# Field-emission departure from Paschen scaling in microgaps

## 1. Premises and conventions

A gas gap of width $d$ separates a cathode at $x=0$ from an anode at $x=d$. The applied voltage is $V>0$, and $E=V/d$ is the magnitude of the mean field. The elementary charge $e$ is positive, the work function $\phi$ is an energy, and $p$ is the gas pressure at a fixed gas temperature. The derivation rests on five premises.

1. The field in the gas is uniform and equal to $E$. Space charge is omitted, and so is the extra ionization in the amplified field close to surface asperities.
2. Electrons ionize at the rate $\alpha$ per unit length, with Townsend's form
$$\alpha = A p\,e^{-Bp/E},\qquad A,B>0 .$$
Attachment, recombination and lateral losses are omitted.
3. A small electron flux $\Gamma_0>0$, finite at each field, leaves the cathode independently of the ions.
4. Each ion that reaches the cathode releases, on average, $\gamma$ electrons. For ion-enhanced field emission
$$\gamma(E)=K e^{-D/E},\qquad K,D>0,$$
where $K$ does not depend on $E$, $p$ or $d$. The factor $K$ represents the enhancement of the emission by the arriving ion.
5. At the emitting asperities the surface field is $\beta E$, with a constant amplification $\beta$. The exponent $D/E$ is that of tunnelling from the Fermi level through a triangular barrier, without image-charge lowering.

Breakdown means the loss of a finite steady current as the voltage is raised from zero.

## 2. The breakdown condition

Let $\Gamma_e(x)$ be the electron flux toward the anode and $\Gamma_i(x)$ the magnitude of the ion flux toward the cathode, for singly charged ions. Each ionization creates one electron and one ion, so in the steady state
$$\frac{d\Gamma_e}{dx}=\alpha\Gamma_e,\qquad -\frac{d\Gamma_i}{dx}=\alpha\Gamma_e .$$
Because $\alpha$ is uniform, the first equation gives $\Gamma_e(x)=\Gamma_e(0)e^{\alpha x}$. The anode emits no ions, so $\Gamma_i(d)=0$. Integration of the second equation from the cathode to the anode then gives
$$\Gamma_i(0)=\int_0^d \alpha\,\Gamma_e(0)e^{\alpha x}\,dx=\Gamma_e(0)\left(e^{\alpha d}-1\right).$$

The cathode emits $\Gamma_e(0)=\Gamma_0+\gamma\Gamma_i(0)$. Substitution of the ion flux yields
$$\Gamma_e(0)=\frac{\Gamma_0}{1-\gamma\left(e^{\alpha d}-1\right)} .$$
This flux is positive and finite as long as $\gamma(e^{\alpha d}-1)<1$. It diverges when
$$\gamma\left(e^{\alpha d}-1\right)=1 .$$
This is the breakdown condition: each electron that leaves the cathode produces enough ions to release one successor.

## 3. The field-emission constant

At distance $z$ outside an asperity, the barrier stands $\phi-e\beta E z$ above the Fermi level. It ends at $w=\phi/(e\beta E)$. The semiclassical tunnelling probability is $e^{-G}$ with
$$G=\frac{2}{\hbar}\int_0^w\sqrt{2m_e\left(\phi-e\beta Ez\right)}\,dz .$$
With $z=wu$, the square root becomes $\sqrt{2m_e\phi}\,\sqrt{1-u}$, and
$$G=\frac{2w\sqrt{2m_e\phi}}{\hbar}\int_0^1\sqrt{1-u}\,du
=\frac{4\sqrt{2m_e}\,\phi^{3/2}}{3\hbar e\beta E}.$$
The integral over $u$ equals $2/3$. Since $G=D/E$,
$$D=\frac{4\sqrt{2m_e}\,\phi^{3/2}}{3\hbar e\beta}.$$
Thus $D$ is a field set by the cathode. It contains neither the pressure nor the gap width.

## 4. The field at breakdown

Inserting the field-emission yield into the breakdown condition gives
$$K e^{-D/E}\left(e^{\alpha d}-1\right)=1 .$$
Multiplication by $e^{D/E}$ and a logarithm give
$$\boxed{E=\frac{D}{\ln\!\left[K\left(e^{\alpha d}-1\right)\right]}},\qquad
V=\frac{Dd}{\ln\!\left[K\left(e^{\alpha d}-1\right)\right]} .$$
The field is positive when $K(e^{\alpha d}-1)>1$. The equation is implicit, because $\alpha$ on the right depends on $E$.

The existence of a solution can be stated through the parameters alone. Define
$$a=Apd,\qquad H(E)=K e^{-D/E}\left(e^{\alpha(E)d}-1\right).$$
Both $e^{-D/E}$ and $\alpha(E)$ increase strictly with $E$, so $H$ does as well. It tends to zero as $E\to0^+$ and to $K(e^a-1)$ as $E\to\infty$. Therefore a finite breakdown field exists if and only if
$$K\left(e^{a}-1\right)>1,$$
and it is then unique. At this field $K(e^{\alpha d}-1)=e^{D/E}>1$, so the logarithm in the boxed result is positive.

## 5. Explicit bounds on the voltage

Write $x=\alpha d=a e^{-Bp/E}$ for the ionization exponent at breakdown; from here on $x$ no longer denotes position. For $x>0$,
$$x<e^x-1<x e^x .$$
The first inequality follows from the exponential series. The second is $1-e^{-x}<x$ multiplied by $e^x$. At finite field $x<a$, hence $e^x-1<xe^a$.

The breakdown equation reads $D/E=\ln K+\ln(e^x-1)$, and $\ln x=\ln a-Bp/E$. The two inequalities therefore give
$$\ln(Ka)-\frac{Bp}{E}<\frac{D}{E}<\ln(Ka)+a-\frac{Bp}{E}.$$
Adding $Bp/E$ throughout gives
$$\ln(Ka)<\frac{D+Bp}{E}<\ln(Ka)+a .$$
If $Ka>1$, both outer terms are positive. Taking reciprocals and multiplying by $(D+Bp)d$ yields
$$\frac{(D+Bp)\,d}{\ln(KApd)+Apd}<V<\frac{(D+Bp)\,d}{\ln(KApd)} .$$
At fixed pressure the numerators are proportional to $d$. When $Apd\ll\ln(KApd)$, the two bounds approach each other, and the voltage is linear in $d$ up to the logarithm $\ln(KApd)$.

## 6. Variation with gap width at fixed pressure

The local departure from proportionality follows by differentiation. Define at breakdown
$$L=\frac{D}{E},\qquad s=\frac{Bp}{E},\qquad g=\frac{x}{1-e^{-x}} .$$
All three are positive. The breakdown equation is $L=\ln K+\ln(e^x-1)$, and
$$\frac{d\ln(e^x-1)}{d\ln x}=\frac{x e^x}{e^x-1}=g .$$

At fixed $p$, let $\varepsilon=(\partial\ln E/\partial\ln d)_p$. Since $L$ is inversely proportional to $E$, its derivative with respect to $\ln d$ is $-L\varepsilon$. Since $\ln x=\ln(Apd)-Bp/E$, the derivative of $\ln x$ is $1+s\varepsilon$. Hence
$$-L\varepsilon=g(1+s\varepsilon),\qquad
\varepsilon=-\frac{g}{L+gs}.$$
The denominator is positive, so the implicit function theorem supplies the derivative. Because $V=Ed$, the local exponent of the voltage is
$$n=\left(\frac{\partial\ln V}{\partial\ln d}\right)_p=1-\frac{g}{L+gs}.$$
Its distance from one is smaller than $g/L$. The voltage is thus nearly linear in $d$ wherever $g\ll L$.

The logarithm itself changes according to
$$\left(\frac{\partial L}{\partial\ln d}\right)_p=-L\varepsilon=\frac{gL}{L+gs}>0 .$$
It grows with the gap, so $V/d=D/L$ falls as the gap widens. The relative rate of this change, $g/(L+gs)$, is small under the same condition $g\ll L$.

## 7. Loss of $pd$ scaling

Let $P=pd$. For a constant yield $\gamma_0>0$, the breakdown condition becomes
$$AP\,e^{-BP/V}=\ln\!\left(1+\frac{1}{\gamma_0}\right).$$
Solving for $V$ gives Paschen's law,
$$V_{\mathrm P}=\frac{BP}{\ln\!\left[\dfrac{AP}{\ln(1+1/\gamma_0)}\right]},\qquad AP>\ln\!\left(1+\frac1{\gamma_0}\right).$$
The inequality is the condition for a finite positive voltage. Pressure and gap width enter through their product, so a change of $d$ at fixed $P$ leaves $V_{\mathrm P}$ unchanged.

For the field-emission yield, the same substitution gives
$$K\exp\!\left(-\frac{Dd}{V}\right)\left[\exp\!\left(AP\,e^{-BP/V}\right)-1\right]=1 .$$
The gap width now also appears separately, in $Dd/V$. Let $m=(\partial\ln V/\partial\ln d)_P$. At fixed $P$, the derivative of $L=Dd/V$ with respect to $\ln d$ is $L(1-m)$, and that of $\ln x=\ln(AP)-BP/V$ is $sm$, because $BP/V=s$. Therefore
$$L(1-m)=gsm,\qquad
m=\left(\frac{\partial\ln V}{\partial\ln d}\right)_{pd}=\frac{L}{L+gs}.$$
Paschen scaling requires $m=0$. Here $0<m<1$, so the voltage rises with $d$ along every line of constant $pd$ on which breakdown exists. The scaling is lost.

The pressure dependence at fixed gap follows from the same two exponents. Let $q=(\partial\ln V/\partial\ln p)_d$. Along a line of constant $pd$, $d\ln p=-d\ln d$, so $m=n-q$ and
$$q=n-m=\frac{g(s-1)}{L+gs}.$$
A function of $pd$ alone would have $n=q$. The difference between these two exponents is the measure $m$ of the departure.

## 8. Numerical illustration: nitrogen beside a rough tungsten edge

The gap is 2000 nm wide and holds nitrogen at 10⁵ Pa. The compiled work function of polycrystalline tungsten is 4.55 eV (Richard Tran 2019). The remaining parameters are assumed:

- field amplification at the rough edge, $\beta=$ 50;
- field-emission prefactor, $K=$ 10⁷;
- ionization coefficients, $A=$ 9 m⁻¹ Pa⁻¹ and $B=$ 260 V m⁻¹ Pa⁻¹;
- constant yield for the comparison with Paschen's law, $\gamma_0=$ 0.01.

The resulting voltages belong to this model.

The tunnelling formula gives $D=$ 1.33 × 10⁹ V/m. The product $a=Apd$ is 1.80, and $K(e^a-1)$ exceeds one, so a unique breakdown field exists. To find it, set $y=D/E$ and solve
$$y=\ln\!\left\{K\left[\exp\!\left(a e^{-(Bp/D)y}\right)-1\right]\right\}.$$
The root is $L=$ 17.1. It gives

- a breakdown field $E=D/L=$ 7.76 × 10⁷ V/m;
- an ionization exponent $\alpha d=$ 1.29;
- an effective yield $Ke^{-L}=$ 0.381;
- **a breakdown voltage $V=$ 155 V**.

The explicit bounds of Section 5 are 146 V and 162 V, and the voltage lies between them.

Paschen's law with the assumed $\gamma_0$ would require $a>\ln(1+1/\gamma_0)=$ 4.62. The gap does not meet this condition, so the constant yield alone gives no breakdown at any finite voltage. If both yields act together, the condition is
$$\left(\gamma_0+Ke^{-D/E}\right)\left(e^{\alpha d}-1\right)=1 .$$
The added term raises the left side at every field and thus lowers the root. For the present parameters the voltage falls by 0.15 %.

The local exponents, with $\gamma_0$ again omitted, are $n=$ 0.899 at fixed pressure, $m=$ 0.966 at fixed $pd$, and $q=$ −0.0669 for pressure at fixed gap. Solving the breakdown equation again for half and twice the gap width gives the following voltages.

| Gap relative to the reference gap | $V$ at fixed $p$ (V) | $V$ at fixed $pd$ (V) |
|---|---:|---:|
| 1/2 | 82.6 | 80.1 |
| 1 | 155 | 155 |
| 2 | 286 | 305 |

The middle column shows the nearly linear rise with gap width. In the last column the pressure changes inversely with the gap. Paschen scaling would make its three entries equal; field emission makes them increase with $d$.

The breakdown voltage $V$ is plotted against the gap width at a fixed $pd=$ 1 Pa m, five times the product in the reference gap, so that Paschen's law also gives a finite voltage; $D$, $K$, $A$, $B$ and $\gamma_0$ keep their values. With field emission alone, the voltage rises throughout. With both yields it follows this rise in narrow gaps and levels off at Paschen's value in wide ones, where $pd$ scaling returns.

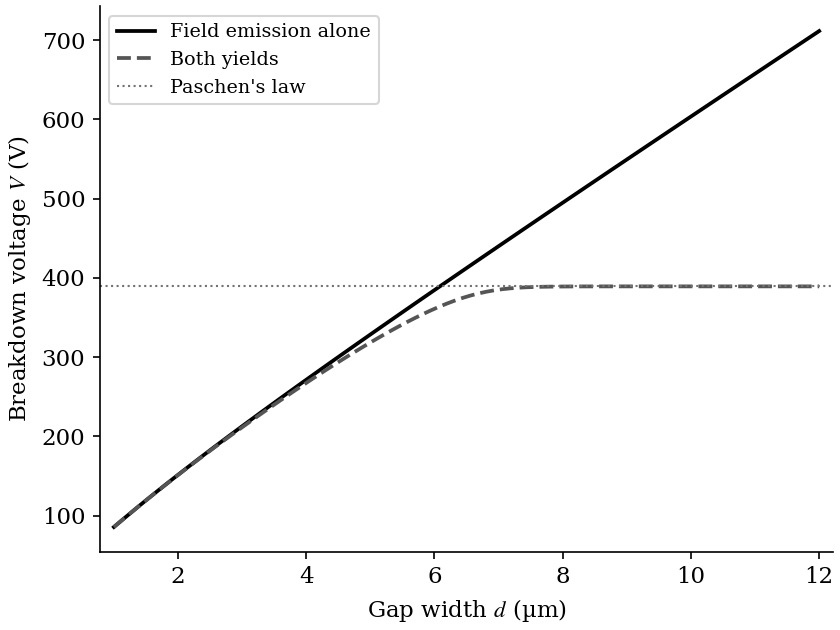

